The x–K relations: from local modes to normal modes

The stretching vibrations of a molecule with equivalent bonds can be labelled by the quanta in each bond (local modes) or by the quanta in each collective vibration (normal modes). The problems below write one Hamiltonian in both labellings and so express the normal-mode anharmonic constants through one bond constant, x_m.

Hamiltonians and levels are divided by hc and quoted as wavenumbers. Anharmonic terms are added with a plus sign, so x_m is negative. A dagger marks an adjoint, "h.c." stands for the adjoint of the preceding terms, and matrices are written row by row. Bending and rotation are left out of the model.

Problem 1. One Morse bond

A bond joins a central atom X to an end atom Y. It has extension r, momentum p, kinetic energy gp²/2 with g = 1/m_X + 1/m_Y, and potential energy D[1 − exp(−βr)]². Write its levels in terms of ladder operators.

Solution. The force constant at the minimum is f = 2Dβ². The bound levels of the Morse oscillator are

E(n) = ω(n + ½) + x_m(n + ½)²,

ω = √(gf)/(2πc),  x_m = −hcω²/(4D),  (1)

for n = 0, 1, 2, … with n + ½ < 2D/(hcω). Since (n + ½)² = n(n − 1) + 2n + ¼,

E(n) − E(0) = ν_m n + x_m n(n − 1),  ν_m = ω + 2x_m.

Here ν_m is the fundamental of the single bond. From now on, levels are measured from the ground state.

Define a lowering operator on the Morse eigenstates by a|n⟩ = √n |n − 1⟩. Then a†a has the eigenvalue n and a†²a² has the eigenvalue n(n − 1), so the bond Hamiltonian is ν_m a†a + x_m a†²a².

Problem 2. Two bonds with harmonic coupling

Two such bonds, a and b, share the atom X and enclose the angle θ. They are coupled by the energy g′p_a p_b + f′r_a r_b. Wilson's kinetic-energy matrix gives g′ = (cos θ)/m_X, and f′ is the interaction force constant. Find the Hamiltonian under three premises:

(a) The bonds are identical Morse oscillators.
(b) The coupling has the matrix elements it would have between harmonic oscillators of wavenumber ω.
(c) Terms that change the total number of quanta N are dropped, and N + ½ < 2D/(hcω).

Solution. By premise (b) we put r_a = r₀(a + a†) and p_a = ip₀(a† − a) in the coupling, with fr₀² = gp₀² = hcω/2, and likewise for bond b. The coupling divided by hc becomes

(ω/2)[(f′/f)(a + a†)(b + b†) − (g′/g)(a† − a)(b† − b)].

Premise (c) removes the products ab and a†b†. With N = a†a + b†b, what remains is

H = ν_m N + x_m W + λ(a†b + b†a),  (2)

W = a†²a² + b†²b²,  λ = (ω/2)(g′/g + f′/f).  (3)

This is the model of harmonically coupled anharmonic oscillators. It conserves N, so it splits into blocks of N + 1 states, called polyads. In the local-mode basis |n_a,n_b⟩ the anharmonicity is diagonal, and the coupling links |n_a,n_b⟩ to |n_a + 1,n_b − 1⟩ with the element λ√[(n_a + 1)n_b].

To check λ, take harmonic bonds. The coordinates (r_a ± r_b)/√2 then separate, with wavenumbers ω√[(1 ± g′/g)(1 ± f′/f)]. To first order in g′/g and f′/f these equal ω ± λ.

Problem 3. The x–K relations for two bonds

The symmetric stretch (mode 1) and the antisymmetric stretch (mode 3) have the lowering operators A = (a + b)/√2 and B = (a − b)/√2, with quantum numbers v₁ = A†A and v₃ = B†B. The normal-mode constants are defined by

H = G(v₁,v₃) − G(0,0) + (K₁₁₃₃/4)(A†²B² + B†²A²),  (4)

G(v₁,v₃) = ω₁(v₁ + ½) + ω₃(v₃ + ½) + x₁₁(v₁ + ½)² + x₃₃(v₃ + ½)² + x₁₃(v₁ + ½)(v₃ + ½).

The term in K₁₁₃₃ is the Darling–Dennison resonance, and the factor ¼ is part of its definition here. Find all six constants from equation (2).

Solution. The transformation is orthogonal, so A and B obey the commutation rules of two independent oscillators. Substituting a = (A + B)/√2 and b = (A − B)/√2 gives

N = v₁ + v₃,  a†b + b†a = v₁ − v₃,

a² = ½(A² + B²) + AB,  b² = ½(A² + B²) − AB.

The cross terms between A² + B² and AB cancel in the sum over the two bonds:

W = ½(A†² + B†²)(A² + B²) + 2(AB)†(AB)
 = ½v₁(v₁ − 1) + ½v₃(v₃ − 1) + 2v₁v₃ + ½(A†²B² + B†²A²).

Equation (2) is therefore

H = (ν_m + λ)v₁ + (ν_m − λ)v₃ + (x_m/2)[v₁(v₁ − 1) + v₃(v₃ − 1)] + 2x_m v₁v₃ + (x_m/2)(A†²B² + B†²A²).  (5)

Arranged in the same way, the diagonal part of equation (4) reads

(ω₁ + 2x₁₁ + x₁₃/2)v₁ + (ω₃ + 2x₃₃ + x₁₃/2)v₃ + x₁₁v₁(v₁ − 1) + x₃₃v₃(v₃ − 1) + x₁₃v₁v₃.

Matching the quadratic terms and the resonance terms gives the x–K relations:

x₁₁ = x₃₃ = x₁₃/4 = K₁₁₃₃/4 = x_m/2.  (6)

With these values 2x₁₁ + x₁₃/2 = 2x_m, so the linear terms give ω₁ = ω + λ and ω₃ = ω − λ. The fundamentals are ν₁ = ν_m + λ and ν₃ = ν_m − λ. Under premises (a) to (c), six normal-mode constants follow from the three numbers ω, x_m and λ.

Problem 4. Unitary equivalence

Show that the local-mode and normal-mode matrices of a polyad are unitarily equivalent, and find the levels for N = 2 and N = 3.

Solution. Write the normal-mode states with a round bracket:

|v₁,v₃) = A†^v₁ B†^v₃ |0,0⟩/√(v₁! v₃!).

The N + 1 states with v₁ + v₃ = N are orthonormal. Each is a homogeneous polynomial of degree N in a† and b† acting on the ground state, so each lies in the local-mode polyad N. Their expansion coefficients form the columns of a real unitary matrix U, which contains neither x_m nor λ. Equations (2) and (5) are the same operator, hence

H_normal = Uᵀ H_local U,

and the two matrices have the same eigenvalues. In the normal-mode basis λ is diagonal, and the resonance links |v₁,v₃) to |v₁ + 2,v₃ − 2) with the element (K₁₁₃₃/4)√[(v₁ + 1)(v₁ + 2)v₃(v₃ − 1)].

For N = 2, order both bases as (2,0), (1,1), (0,2) and subtract 2ν_m from the diagonal:

H_local = [2x_m, √2 λ, 0; √2 λ, 0, √2 λ; 0, √2 λ, 2x_m],

U = [½, 1/√2, ½; 1/√2, 0, −1/√2; ½, −1/√2, ½],

H_normal = [x_m + 2λ, 0, x_m; 0, 2x_m, 0; x_m, 0, x_m − 2λ].

A block [d₁, t; t, d₂] has the eigenvalues (d₁ + d₂)/2 ± ρ, where ρ = √[(d₁ − d₂)²/4 + t²]. The levels are therefore

2ν_m + 2x_m  and  2ν_m + x_m ± R,  R = √(x_m² + 4λ²).  (7)

The first is antisymmetric under exchange of the bonds, and the other two are symmetric.

For N = 3, subtract 3ν_m. The symmetric local states (|3,0⟩ + |0,3⟩)/√2 and (|2,1⟩ + |1,2⟩)/√2 give the block [6x_m, √3 λ; √3 λ, 2x_m + 2λ]. The symmetric normal states |3,0) and |1,2) give [3x_m + 3λ, √3 x_m; √3 x_m, 5x_m − λ]. Both blocks lead to the levels

3ν_m + 4x_m + λ ± 2√(x_m² − x_m λ + λ²).  (8)

The antisymmetric levels, built from |0,3) and |2,1), follow on replacing λ by −λ.

Problem 5. Which label fits better?

For the lower symmetric level of N = 2, find the largest weight (squared coefficient) in each basis. Then examine the limit λ = 0.

Solution. The lower eigenstate of the block [d₁, t; t, d₂] has the weight ½[1 + |d₁ − d₂|/(2ρ)] on the basis state with the lower diagonal element. The symmetric local states (|2,0⟩ + |0,2⟩)/√2 and |1,1⟩ give the block [2x_m, 2λ; 2λ, 0]. The normal states |2,0) and |0,2) give [x_m + 2λ, x_m; x_m, x_m − 2λ]. Both have ρ = R, so

w_local = ½(1 + |x_m|/R),  w_normal = ½(1 + 2|λ|/R).  (9)

The normal-mode label has the greater weight when 2|λ| > |x_m|, and the local-mode label when 2|λ| < |x_m|.

At λ = 0, equation (7) puts the levels at 2x_m, 2x_m and 0 relative to 2ν_m. These are the levels of two independent bonds, with both quanta in either bond or one in each. Deleting K₁₁₃₃ would give 2x_m, x_m and x_m instead. The normal-mode description thus needs the resonance term to reproduce even uncoupled bonds.

The two symmetric N = 2 levels stay 2|x_m| apart at λ = 0, where they would meet if K₁₁₃₃ were deleted, and they approach the values without the resonance as the coupling grows. The plot shows x_m ± R from equation (7) and the diagonal elements x_m ± 2|λ|, in units of |x_m|, against 2|λ|/|x_m| at fixed negative x_m. The vertical line marks the ratio 2.57 of the D₂O model in Problem 9.

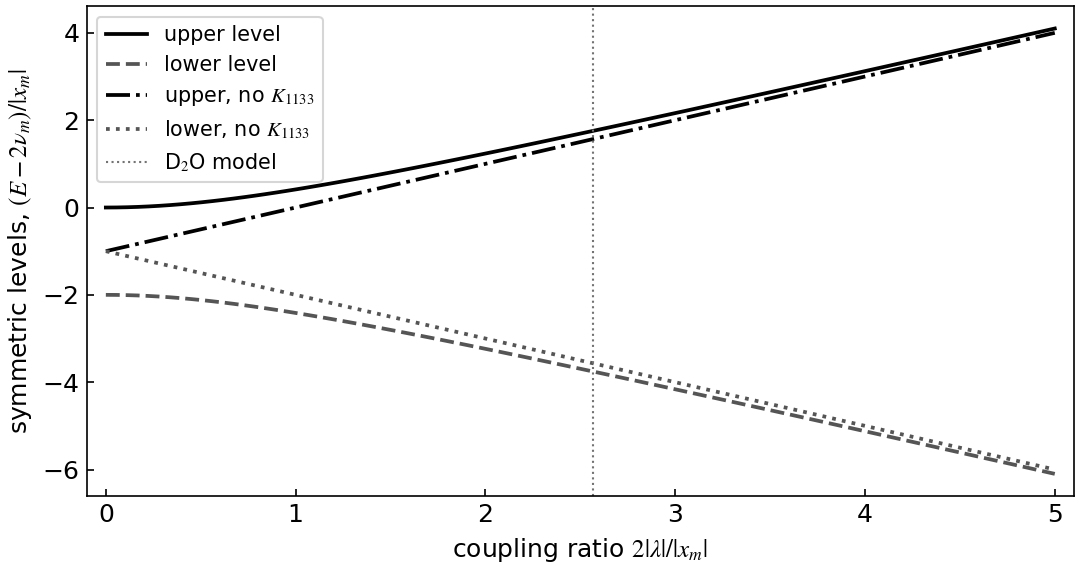

Problem 6. Four bonds in a tetrahedron

In a molecule XY₄ the bonds j = 1 to 4 point along e₁ = (1, 1, 1), e₂ = (1, −1, −1), e₃ = (−1, 1, −1) and e₄ = (−1, −1, 1). Every pair has the same coupling λ, and premises (a) to (c) hold:

H = ν_m N + x_m W + λ Σ a_i†a_j (sum over i ≠ j),  W = Σ a_j†²a_j².

Transform H to normal modes.

Solution. Mode 1 is the symmetric stretch, A = ½Σ a_j. Mode 3 is triply degenerate, with components B_k = ½Σ e_jk a_j, where e_jk is component k = x, y, z of e_j. The four sets of coefficients are orthonormal, so

a_j = ½(A + e_jx B_x + e_jy B_y + e_jz B_z).

Put v₁ = A†A, n_k = B_k†B_k and v₃ = n_x + n_y + n_z. The sum of a_i†a_j over all i and j is 4v₁, and its terms with i = j add up to N = v₁ + v₃. The coupling is therefore λ(3v₁ − v₃).

For each bond e_jy e_jz = e_jx, and the same holds after cyclic permutation of x, y, z. Squaring a_j then gives

a_j² = ¼[A² + S + 2(e_jx Q_x + e_jy Q_y + e_jz Q_z)],

where S = B_x² + B_y² + B_z² and Q_x = AB_x + B_yB_z, with Q_y and Q_z following cyclically. Orthogonality of the coefficients removes the cross terms in the sum over j:

W = ¼(A² + S)†(A² + S) + Q_x†Q_x + Q_y†Q_y + Q_z†Q_z.

Multiplying out and sorting the terms, we obtain

H = (ν_m + 3λ)v₁ + (ν_m − λ)v₃ + x_m[¼v₁(v₁ − 1) + v₁v₃ + W₃ + W_res],  (10)

W₃ = ¼S†S + n_x n_y + n_y n_z + n_z n_x,

W_res = ¼A†²S + A†(B_x†B_yB_z + B_y†B_zB_x + B_z†B_xB_y) + h.c.

W₃ acts within mode 3. W_res exchanges two quanta or one quantum between modes 1 and 3.

Problem 7. The x–K relations for XY₄

Mode 3 carries the vibrational angular momentum L = −i B†×B, in units of ħ, and L² has the eigenvalues l(l + 1). Define the tetrahedral splitting operator as

O = 10(n_x² + n_y² + n_z²) − 6v₃² + 2(L² − 4v₃).

This definition fixes the sign and scale of T₃₃ in the normal-mode form

H = ω₁(v₁ + ½) + ω₃(v₃ + 3/2) + X₁₁(v₁ + ½)² + X₁₃(v₁ + ½)(v₃ + 3/2) + X₃₃(v₃ + 3/2)² + G₃₃L² + T₃₃O + resonance terms + constant.

Find the constants.

Solution. Expanding the cross product, with k and q running over x, y, z, gives

L² = Σ (B_k†B_q B_q†B_k − B_k†B_q B_k†B_q).

By the commutation rules the first sum is v₃(v₃ + 2) and the second is S†S + v₃. Hence

S†S = v₃(v₃ + 1) − L².

Next, n_x n_y + n_y n_z + n_z n_x = ½(v₃² − Σ n_k²). Eliminating Σ n_k² with the definition of O turns this into v₃²/5 − 2v₃/5 + L²/10 − O/20. Adding ¼S†S gives

W₃ = (9/20)v₃² − (3/20)v₃ − (3/20)L² − O/20.  (11)

Insert this in equation (10) and compare the coefficients of v₁², v₁v₃, v₃², L² and O:

X₁₁ = x_m/4,  X₁₃ = x_m,  X₃₃ = 9x_m/20,  G₃₃ = −3x_m/20,  T₃₃ = −x_m/20.  (12)

The resonance terms are x_m W_res, so x_m fixes them as well. The terms linear in v₁ and v₃ require

ω₁ + X₁₁ + 3X₁₃/2 = ν_m + 3λ − x_m/4,

ω₃ + 3X₃₃ + X₁₃/2 = ν_m − λ − 3x_m/20.

With ν_m = ω + 2x_m, these reduce to ω₁ = ω + 3λ and ω₃ = ω − λ. The change of operators is again orthogonal, so the argument of Problem 4 carries over. In each polyad the normal-mode matrix, with its resonance terms, is unitarily equivalent to the local-mode matrix.

Problem 8. A silane-type process gas

Find the ten states with N = 2 of XY₄ in both pictures. Evaluate their levels for a model of SiH₄ with the assumed parameters ω = 2250 cm⁻¹, x_m = −35 cm⁻¹ and λ = −1 cm⁻¹.

Solution. Label the states by the tetrahedral symmetry species A₁, E and F₂, of degeneracy 1, 2 and 3. With |0⟩ the ground state, one representative of each species with v₃ = 2 is:

A₁: S†|0⟩/√6, with l = 0, O = 0 and W₃ = 3/2.
E: (B_x†² − B_y†²)|0⟩/2, with l = 2, O = 12 and W₃ = 0.
F₂: B_y†B_z†|0⟩, with l = 2, O = −8 and W₃ = 1.

W_res links the A₁ state to A†²|0⟩/√2 and the F₂ state to A†B_x†|0⟩. Listing these partners first and subtracting 2ν_m, equation (10) gives the normal-mode blocks

A₁: [x_m/2 + 6λ, √3 x_m/2; √3 x_m/2, 3x_m/2 − 2λ],
F₂: [x_m + 2λ, x_m; x_m, x_m − 2λ],
E: −2λ.

The local basis has four states of the type |2,0,0,0⟩ and six of the type |1,1,0,0⟩. Each of the first type is linked to three of the second by √2 λ, and each of the second type to four of its own type by λ.

The normalised sums over each type form the A₁ block. One F₂ component is spanned by (|2,0,0,0⟩ + |0,2,0,0⟩ − |0,0,2,0⟩ − |0,0,0,2⟩)/2 and (|1,1,0,0⟩ − |0,0,1,1⟩)/√2. One E component is (|1,1,0,0⟩ + |0,0,1,1⟩ − |1,0,1,0⟩ − |0,1,0,1⟩)/2. The local-mode blocks are

A₁: [2x_m, 2√3 λ; 2√3 λ, 4λ],
F₂: [2x_m, 2λ; 2λ, 0],
E: −2λ.

Corresponding blocks have equal traces and determinants. Relative to 2ν_m, their common eigenvalues are x_m + 2λ ± √[(x_m − 2λ)² + 3(2λ)²] for A₁, x_m ± R for F₂, and −2λ for E.

For the model, equation (12) gives, in cm⁻¹, X₁₁ = -8.75, X₁₃ = -35.00, X₃₃ = -15.75, G₃₃ = 5.25 and T₃₃ = 1.75. The levels are

A₁: 4289.82 and 4356.18 cm⁻¹,
F₂: 4289.94 and 4360.06 cm⁻¹,
E: 4362.00 cm⁻¹.

The lowest A₁ and F₂ levels lie 0.12 cm⁻¹ apart. At λ = 0 they merge into the four states with both quanta in one bond. Without the resonance terms, the lowest A₁ and F₂ levels of the model would be 13.5 cm⁻¹ apart.

Problem 9. Application to D₂O

Model D₂O as two equivalent O–D bonds, with the masses m_Y = 2.014 amu and m_X = 15.995 amu. Take the assumed parameters f = 840 N/m, f′ = −10 N/m, D = 5.5 eV and θ = 105°, so that all results are those of this model. Find the normal-mode constants and the stretching levels up to N = 3, and show what the resonance does to them.

Solution. Equations (1) and (3) give

ω = 2823.2 cm⁻¹,  x_m = -44.9 cm⁻¹,  λ = -57.7 cm⁻¹,

and ν_m = 2733.3 cm⁻¹. The bound in premise (c) is 2D/(hcω) = 31.4, which admits N = 3. Because λ is negative, the symmetric fundamental lies below the antisymmetric one.

Problem 3 now supplies the six normal-mode constants:

ω₁ = 2765.5 cm⁻¹,  ω₃ = 2880.8 cm⁻¹,
x₁₁ = x₃₃ = -22.5 cm⁻¹,
x₁₃ = K₁₁₃₃ = -89.8 cm⁻¹.

The list below names each level by its normal-mode state of greatest weight. The first value is the level in cm⁻¹, from Problem 3 and equations (7) and (8). The value in brackets is the diagonal element G(v₁,v₃) − G(0,0), which is the level with K₁₁₃₃ deleted.

|1,0): 2675.7  (2675.7)
|0,1): 2791.0  (2791.0)
|2,0): 5298.0  (5306.4)
|1,1): 5376.8  (5376.8)
|0,2): 5545.5  (5537.1)
|3,0): 7857.7  (7892.3)
|2,1): 7899.9  (7917.8)
|1,2): 8067.6  (8033.1)
|0,3): 8256.1  (8238.2)

The ratio 2|λ|/|x_m| is 2.57, so the normal-mode label fits the lowest N = 2 level better: equation (9) gives w_normal = 0.966 and w_local = 0.681. The resonance nevertheless moves each symmetric N = 2 level by 8.4 cm⁻¹ and each symmetric N = 3 level by 34.5 cm⁻¹.

The gap between the two lowest levels of a polyad shrinks from 115.3 cm⁻¹ at N = 1 to 78.8 cm⁻¹ at N = 2 and 42.1 cm⁻¹ at N = 3. Over these polyads the pair thus moves toward the degeneracy of two independent bonds.

Finally, read the constants back from the levels, writing E(v₁,v₃) for the listed values. An analysis without the resonance would take x₁₁ = [E(2,0) − 2ν₁]/2 = -26.7 cm⁻¹ and x₃₃ = [E(0,2) − 2ν₃]/2 = -18.2 cm⁻¹. These two values differ, although the model has x₁₁ = x₃₃. With the resonance kept, equation (7) and ν₃ − ν₁ = −2λ give

x₁₃ = E(1,1) − ν₁ − ν₃ = -89.8 cm⁻¹,

|K₁₁₃₃| = √{[E(0,2) − E(2,0)]² − 4(ν₃ − ν₁)²} = 89.8 cm⁻¹.

The combination level and the spacing of the two overtones of the D₂O model therefore return the same magnitude, 2|x_m|, as the x–K relations require.